# The dissipation gradient for Stokes–Brinkman channels

## The design problem

A manifold distributes a dielectric liquid among the chips of a module. To make its layout a continuous variable, fill a fixed region $\Omega$ with a drag coefficient $a(\mathbf x)\ge 0$, measured in Pa s/m². In this description $a=0$ is open channel and a large $a$ represents a wall. Topology optimisation then needs the change in driving power caused by a change in $a$.

Take the flow to be steady and incompressible, with constant viscosity $\mu>0$, no inertia and no body force. The velocity $\mathbf u$ and pressure $p$ obey

$$\mathcal L_a\mathbf u+\nabla p=0,\qquad \nabla\cdot\mathbf u=0\quad\text{in }\Omega,\qquad \mathbf u=\mathbf g\quad\text{on }\partial\Omega, \tag{1}$$

where

$$\mathcal L_a\mathbf u=-\nabla\cdot\big(2\mu\,e(\mathbf u)\big)+a\mathbf u,\qquad e(\mathbf u)=\tfrac12\big(\nabla\mathbf u+\nabla\mathbf u^{T}\big).$$

The region is bounded and connected, with a Lipschitz boundary and outward normal $\mathbf n$. The boundary velocity $\mathbf g$ consists of the inlet and outlet profiles and is zero on the outer walls. It carries no net flux and does not depend on $a$. Both $a$ and its change $\delta a$ are bounded, and $a+\delta a\ge0$. We take (1) to have a solution of finite dissipation for each such design, with derivatives read in the weak sense where $a$ jumps.

For two vector fields define the symmetric form

$$A_a(\mathbf v,\mathbf z)=\int_\Omega\big[2\mu\,e(\mathbf v):e(\mathbf z)+a\,\mathbf v\cdot\mathbf z\big]\,dV,$$

where the colon means $e_{ij}e_{ij}$, summed over both indexes. The dissipation, defined without a factor $\tfrac12$, is

$$D(a)=A_a(\mathbf u,\mathbf u)=\int_\Omega\big[2\mu\,e:e+a|\mathbf u|^2\big]\,dV. \tag{2}$$

> **Predict.** The drag enters (2) explicitly, and also through $\mathbf u$, because the liquid reroutes when the design changes. How much does the rerouting contribute to the first variation of $D$?

It contributes nothing. The result to be derived twice is

$$\boxed{\;\delta D=\int_\Omega\delta a\,|\mathbf u|^2\,dV\;} \tag{3}$$

with $\mathbf u$ the flow of the unchanged design.

## Two tools

**Integration by parts.** For any velocity field $\mathbf v$ and scalar $q$, write $\sigma(\mathbf v,q)=2\mu\,e(\mathbf v)-q\mathbb 1$. Then $\mathcal L_a\mathbf v+\nabla q=-\nabla\cdot\sigma+a\mathbf v$. Multiply by a field $\mathbf z$ and apply the divergence theorem. Since $\sigma$ is symmetric, $\sigma:\nabla\mathbf z=2\mu\,e(\mathbf v):e(\mathbf z)-q\nabla\cdot\mathbf z$, and so

$$\int_\Omega\mathbf z\cdot(\mathcal L_a\mathbf v+\nabla q)\,dV=A_a(\mathbf v,\mathbf z)-\int_\Omega q\,\nabla\cdot\mathbf z\,dV-\oint_{\partial\Omega}\mathbf z\cdot\sigma(\mathbf v,q)\mathbf n\,dS. \tag{4}$$

> **Predict.** Put $\mathbf v=\mathbf z=\mathbf u$ and $q=p$. What does (4) say about $D$?

The left side and the divergence term vanish by (1), leaving

$$D=\oint_{\partial\Omega}\mathbf g\cdot\sigma(\mathbf u,p)\mathbf n\,dS. \tag{5}$$

Thus $D$ is the mechanical power supplied to the liquid through the boundary.

**A lower bound.** Let $\mathcal V$ be the set of divergence-free fields of finite dissipation that vanish on $\partial\Omega$. For $\mathbf w$ in $\mathcal V$,

$$2\,e(\mathbf w):e(\mathbf w)=|\nabla\mathbf w|^2+\partial_iw_j\,\partial_jw_i .$$

Two integrations by parts turn the integral of the last term into that of $(\nabla\cdot\mathbf w)^2$, which is zero. Now let $\Omega$ lie between two parallel planes a distance $H$ apart, and extend $\mathbf w$ by zero outside $\Omega$. The Poincaré inequality for a function that vanishes at both ends of an interval of length $H$ gives $\int|\nabla\mathbf w|^2dV\ge(\pi/H)^2\int|\mathbf w|^2dV$. Therefore

$$A_a(\mathbf w,\mathbf w)\ge m_a\int_\Omega|\mathbf w|^2dV,\qquad m_a=\frac{\mu\pi^2}{H^2}+\inf_\Omega a>0. \tag{6}$$

## Route 1: the minimum principle

### Step 1. Compare the flow with its competitors

Every divergence-free field with boundary values $\mathbf g$ has the form $\mathbf u+\mathbf w$, with $\mathbf w$ in $\mathcal V$.

> **Predict.** Put $\mathbf v=\mathbf u$, $q=p$ and $\mathbf z=\mathbf w$ in (4). Which term survives?

The left side vanishes by the momentum equation, the pressure term by $\nabla\cdot\mathbf w=0$, and the surface term by the boundary value of $\mathbf w$. What remains is

$$A_a(\mathbf u,\mathbf w)=0\qquad\text{for every }\mathbf w\text{ in }\mathcal V. \tag{7}$$

The cross term therefore drops out when the square is expanded:

$$A_a(\mathbf u+\mathbf w,\mathbf u+\mathbf w)=D(a)+A_a(\mathbf w,\mathbf w). \tag{8}$$

By (6), the last term is positive unless $\mathbf w=0$. Among all divergence-free fields with the prescribed boundary velocity, the solution of (1) has the least dissipation.

### Step 2. Try the old flow in the new design

Let $\tilde a=a+\delta a$, with $\delta a$ of any admissible size, and let $\tilde{\mathbf u}$ be the flow in the new design. Both flows equal $\mathbf g$ on the boundary, so $\mathbf w=\tilde{\mathbf u}-\mathbf u$ lies in $\mathcal V$.

> **Predict.** Hold the velocity at $\mathbf u$ and change the drag to $\tilde a$. Is the dissipation of this frozen field above or below the true $D(\tilde a)$?

It cannot be below, because the frozen field is a competitor in the new minimum problem. To find the gap, evaluate its dissipation in two ways. The definition of the form gives

$$A_{\tilde a}(\mathbf u,\mathbf u)=D(a)+\int_\Omega\delta a\,|\mathbf u|^2dV.$$

Equation (8), applied to the new design with $\mathbf u=\tilde{\mathbf u}-\mathbf w$, gives

$$A_{\tilde a}(\mathbf u,\mathbf u)=D(\tilde a)+A_{\tilde a}(\mathbf w,\mathbf w).$$

Equating the two yields

$$D(\tilde a)-D(a)=\int_\Omega\delta a\,|\mathbf u|^2dV-R,\qquad R=A_{\tilde a}(\mathbf w,\mathbf w)\ge0. \tag{9}$$

The remainder $R$ is the power saved by rerouting.

### Step 3. Bound the remainder

> **Predict.** Equation (7) holds for each design with its own flow. Use it twice to write $R$ as an integral containing $\delta a$. Of what order is $R$?

Split the first argument of $R$ as $\tilde{\mathbf u}-\mathbf u$:

$$R=A_{\tilde a}(\tilde{\mathbf u},\mathbf w)-A_a(\mathbf u,\mathbf w)-\int_\Omega\delta a\,\mathbf u\cdot\mathbf w\,dV=-\int_\Omega\delta a\,\mathbf u\cdot\mathbf w\,dV.$$

The Cauchy–Schwarz inequality, followed by (6) for the new design, gives

$$R^2\le\int_\Omega(\delta a)^2|\mathbf u|^2dV\int_\Omega|\mathbf w|^2dV\le\frac{R}{m_{\tilde a}}\int_\Omega(\delta a)^2|\mathbf u|^2dV.$$

Hence

$$0\le R\le\frac1{m_{\tilde a}}\int_\Omega(\delta a)^2|\mathbf u|^2dV. \tag{10}$$

Since $m_{\tilde a}\ge\mu\pi^2/H^2$, the remainder is at most a fixed constant times $(\sup|\delta a|)^2$. The linear term in (9) is therefore the first variation, which proves (3).

The sign of $R$ adds a consequence for finite steps. The linear prediction is an upper bound on the change in $D$, so any admissible step with a negative predicted change lowers $D$, whatever its size.

## Route 2: construct the adjoint problem and solve it

This route starts again from (1) and (2). It uses the two tools and none of the equations (7) to (10).

### Step 1. Linearise

Consider the designs $a+\varepsilon\,\delta a$ for small $\varepsilon\ge0$. Assume that velocity and pressure are differentiable in $\varepsilon$ at zero, with derivatives $\delta\mathbf u$ and $\delta p$. Differentiating (1) gives

$$\mathcal L_a\,\delta\mathbf u+\nabla\delta p+\delta a\,\mathbf u=0,\qquad\nabla\cdot\delta\mathbf u=0,\qquad\delta\mathbf u=0\ \text{ on }\partial\Omega. \tag{11}$$

Differentiating (2) gives

$$\delta D=\int_\Omega\delta a\,|\mathbf u|^2dV+2A_a(\mathbf u,\delta\mathbf u). \tag{12}$$

Evaluated as it stands, (12) calls for a new solution of (11) for each trial change $\delta a$.

> **Predict.** What can be added to (12), without changing its value, to remove the unknowns $\delta\mathbf u$ and $\delta p$?

### Step 2. Add the constraints with multipliers

Any multiple of the equations (11) can be added, since each equals zero. Choose a vector multiplier $\mathbf v$ that vanishes on $\partial\Omega$ and a scalar multiplier $q$, with the sign convention

$$\begin{aligned}\delta D={}&\int_\Omega\delta a\,|\mathbf u|^2dV+2A_a(\mathbf u,\delta\mathbf u)\\&-\int_\Omega\mathbf v\cdot\big(\mathcal L_a\,\delta\mathbf u+\nabla\delta p+\delta a\,\mathbf u\big)\,dV+\int_\Omega q\,\nabla\cdot\delta\mathbf u\,dV.\end{aligned}$$

Now move every derivative off $\delta\mathbf u$ and $\delta p$. No surface terms arise, because both $\delta\mathbf u$ and $\mathbf v$ vanish on the boundary. Equation (4) with zero scalar, together with the symmetry of $A_a$, gives

$$A_a(\mathbf u,\delta\mathbf u)=\int_\Omega\delta\mathbf u\cdot\mathcal L_a\mathbf u\,dV,\qquad\int_\Omega\mathbf v\cdot\mathcal L_a\,\delta\mathbf u\,dV=\int_\Omega\delta\mathbf u\cdot\mathcal L_a\mathbf v\,dV.$$

The divergence theorem gives

$$\int_\Omega\mathbf v\cdot\nabla\delta p\,dV=-\int_\Omega\delta p\,\nabla\cdot\mathbf v\,dV,\qquad\int_\Omega q\,\nabla\cdot\delta\mathbf u\,dV=-\int_\Omega\delta\mathbf u\cdot\nabla q\,dV.$$

Collecting the terms,

$$\begin{aligned}\delta D={}&\int_\Omega\delta a\,\big(|\mathbf u|^2-\mathbf u\cdot\mathbf v\big)\,dV\\&+\int_\Omega\delta\mathbf u\cdot\big(2\mathcal L_a\mathbf u-\mathcal L_a\mathbf v-\nabla q\big)\,dV+\int_\Omega\delta p\,\nabla\cdot\mathbf v\,dV.\end{aligned} \tag{13}$$

### Step 3. Choose the multipliers

> **Predict.** Which equations for $\mathbf v$ and $q$ make the second line of (13) vanish for every $\delta\mathbf u$ and $\delta p$?

Set the coefficient of each unknown to zero. The result is the adjoint problem,

$$\mathcal L_a\mathbf v+\nabla q=2\mathcal L_a\mathbf u,\qquad\nabla\cdot\mathbf v=0,\qquad\mathbf v=0\ \text{ on }\partial\Omega. \tag{14}$$

Its operator is that of the flow problem (1), which is the sense in which the problem is self-adjoint. With (14) satisfied,

$$\delta D=\int_\Omega\delta a\,\big(|\mathbf u|^2-\mathbf u\cdot\mathbf v\big)\,dV. \tag{15}$$

### Step 4. Solve by inspection

> **Predict.** The pair $\mathbf v=2\mathbf u$, $q=0$ satisfies both differential equations in (14). Is it the solution? If not, what is?

That pair takes the boundary value $2\mathbf g$, so it is excluded whenever liquid is driven through the manifold. Look at the source instead. By (1), $2\mathcal L_a\mathbf u=-2\nabla p$, a pure gradient, which the adjoint pressure can balance with no adjoint motion:

$$\mathbf v=0,\qquad q=-2p+\text{constant}. \tag{16}$$

To see that there is no other solution, subtract any two. Their velocity difference $\mathbf z$ lies in $\mathcal V$ and satisfies (14) with zero source. Equation (4) then gives $A_a(\mathbf z,\mathbf z)=0$, and (6) forces $\mathbf z=0$. The two pressures have the same gradient and so differ by a constant.

Putting $\mathbf v=0$ in (15) gives (3). No separate adjoint flow has to be computed, because (16) expresses it through the flow already known. In particular, if the design has a constant drag $a_j$ in each cell $\Omega_j$, one solution of (1) supplies every component of the gradient:

$$\frac{\partial D}{\partial a_j}=\int_{\Omega_j}|\mathbf u|^2dV. \tag{17}$$

## What each route assumes

Both routes take the linear equations (1), without body force, and the symmetric form $A_a$. Both hold $\Omega$, $\mu$ and $\mathbf g$ fixed while $a$ varies. They use these and their further premises at different places.

| Premise | Route 1: minimum principle | Route 2: adjoint problem |
|---|---|---|
| Fixed boundary velocity | Places $\tilde{\mathbf u}-\mathbf u$ in $\mathcal V$ | Makes $\delta\mathbf u$ vanish on the boundary |
| Symmetry of $A_a$ | Lets (7) remove both cross terms in (8) | Gives (14) the operator of (1) |
| $\mu>0$ and $a\ge0$ | Give the minimum and the bound (10) | Make the adjoint solution unique |
| Differentiability of the flow in the design | Not assumed | Assumed in (11) |
| The objective is $D$ | Makes it the quantity that the flow minimises | Makes the adjoint source a gradient |

Route 1 delivers a statement about finite changes, with a remainder of known sign and bounded size. Route 2 delivers the first-order change, by a construction that also applies to other objectives.

> **Predict.** Replace $D$ by $F=\int_\Omega|\mathbf u|^2dV$. Does the adjoint velocity still vanish?

Now $\delta F=2\int\mathbf u\cdot\delta\mathbf u\,dV$. Repeating Steps 2 and 3 gives the source $2\mathbf u$ in (14) and the variation $\delta F=-\int\delta a\,\mathbf u\cdot\mathbf v\,dV$. A zero adjoint velocity would require $2\mathbf u=\nabla q$, which is impossible if the flow has vorticity. A self-adjoint operator is thus not enough to dispense with the adjoint calculation: the choice of objective matters too.

## A two-branch manifold

Model a manifold as two parallel slots, one over each of two chips. Each has length $L$, width $B$ and walls at $y=\pm h$, and slot $i$ is filled with a uniform drag $a_i>0$. Take the flow to be fully developed and uniform across the width, with no losses in the headers. The slots share a pressure drop $\Delta p$, and the total flow rate $Q=Q_1+Q_2$ is prescribed. The momentum equation becomes

$$-\mu u_i''+a_iu_i=\frac{\Delta p}{L},\qquad u_i(\pm h)=0.$$

> **Predict.** Here the total flow is prescribed in place of the inlet profiles. Does (7) survive?

It does. Let the profiles change by $w_i(y)$, zero at the walls, with flow changes $\delta Q_i$ that sum to zero. Multiplying the momentum equation by $w_i$ and integrating over both slots gives

$$A_a(\mathbf u,\mathbf w)=\Delta p\,(\delta Q_1+\delta Q_2)=0.$$

The bound (6) holds across each gap with $H=2h$, so (9), (10) and (17) carry over.

With $s_i=h\sqrt{a_i/\mu}$, the profiles are

$$u_i=\frac{\Delta p}{La_i}\left[1-\frac{\cosh(s_iy/h)}{\cosh s_i}\right].$$

Integration across the gap gives $Q_i=C_i\Delta p$, with conductance

$$C_i=\frac{2Bh^3}{\mu L}\,\phi(s_i),\qquad\phi(s)=\frac{s-\tanh s}{s^3}.$$

The dissipation equals the supplied power, $D=Q\,\Delta p=Q^2/(C_1+C_2)$.

**Differentiate the dissipation directly.** At fixed $Q$, $\partial D/\partial a_i=-(\Delta p)^2\,dC_i/da_i$. Use $ds_i/da_i=h^2/(2\mu s_i)$ and $\phi'(s)=-s\,\psi(s)$, where

$$\psi(s)=\frac{3s-3\tanh s-s\tanh^2s}{s^5}.$$

The result is

$$\frac{\partial D}{\partial a_i}=\frac{Bh^5(\Delta p)^2}{\mu^2L}\,\psi(s_i). \tag{18}$$

**Integrate the squared velocity.** The profile gives

$$BL\int_{-h}^{h}u_i^2\,dy=BLh\left(\frac{\Delta p}{La_i}\right)^2\left[3-\frac{3\tanh s_i}{s_i}-\tanh^2s_i\right].$$

Substituting $a_i=\mu s_i^2/h^2$ turns this into (18), as (17) requires.

For numbers, assume a model liquid with $\mu$ = 0.001 Pa s, and assume $h$ = 0.25 mm, $B$ = 20 mm, $L$ = 20 mm, $a_1$ = 10⁵ Pa s/m² and $a_2$ = 4 × 10⁵ Pa s/m². At a prescribed $Q$ = 2 cm³/s, the model has $\Delta p$ = 497 Pa and $D$ = 0.993 mW. Slot 1 carries 1.50 cm³/s.

> **Predict.** In which slot does a small added drag cost more power?

It costs more in slot 1, where the drag is lower and the liquid moves faster. The gradients are 5.20 × 10⁻⁹ m⁵/s² for slot 1 and 5.40 × 10⁻¹⁰ m⁵/s² for slot 2, a ratio of 9.63.

Now raise $a_1$ by finite amounts at fixed $Q$. The table compares the linear prediction (3) with the change recomputed from the conductances. Their difference is $R$.

| $\delta a_1$ (Pa s/m²) | Linear prediction (mW) | Recomputed change (mW) | $R$ (mW) | Bound (10) (mW) |
|---|---|---|---|---|
| 10³ | 0.005197 | 0.005187 | 9.76 × 10⁻⁶ | 3.70 × 10⁻⁵ |
| 10⁴ | 0.05197 | 0.05101 | 9.58 × 10⁻⁴ | 0.00348 |
| 10⁵ | 0.5197 | 0.4382 | 0.0814 | 0.217 |

In each row $R$ is positive and below its bound. In the second row a flow of 0.0255 cm³/s moves from slot 1 to slot 2, and the rerouting saves 1.8 % of the predicted increase.

The change of drag $\delta a_1$ runs continuously in the figure, with the starting value $a_1$ = 10⁵ Pa s/m² and with $a_2$ = 4 × 10⁵ Pa s/m² and $Q$ = 2 cm³/s held fixed. The linear prediction is tangent to the recomputed change in $D$ at $\delta a_1=0$ and lies above it for steps of either sign, the gap being the power $R$ saved by rerouting. Subtracting the bound (10) from the prediction gives the lowest curve, so the flow of the unchanged design is enough to bracket the true change from both sides.

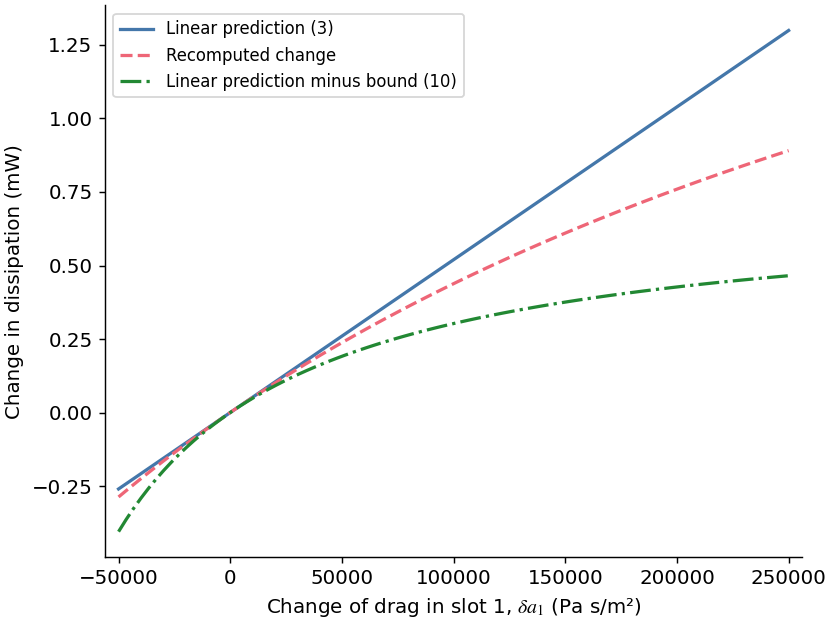

> **Predict.** Finally, hold $\Delta p$ fixed and let $Q$ adjust. What happens to the gradient?

Now $D=(C_1+C_2)(\Delta p)^2$, so

$$\left.\frac{\partial D}{\partial a_i}\right|_{\Delta p}=(\Delta p)^2\,\frac{dC_i}{da_i}=-BL\int_{-h}^{h}u_i^2\,dy.$$

The magnitude is unchanged and the sign is reversed. The flow changes no longer sum to zero, so the velocity change does not satisfy (7). In this manifold, added drag raises the dissipation at fixed flow rate and lowers it at fixed pressure drop.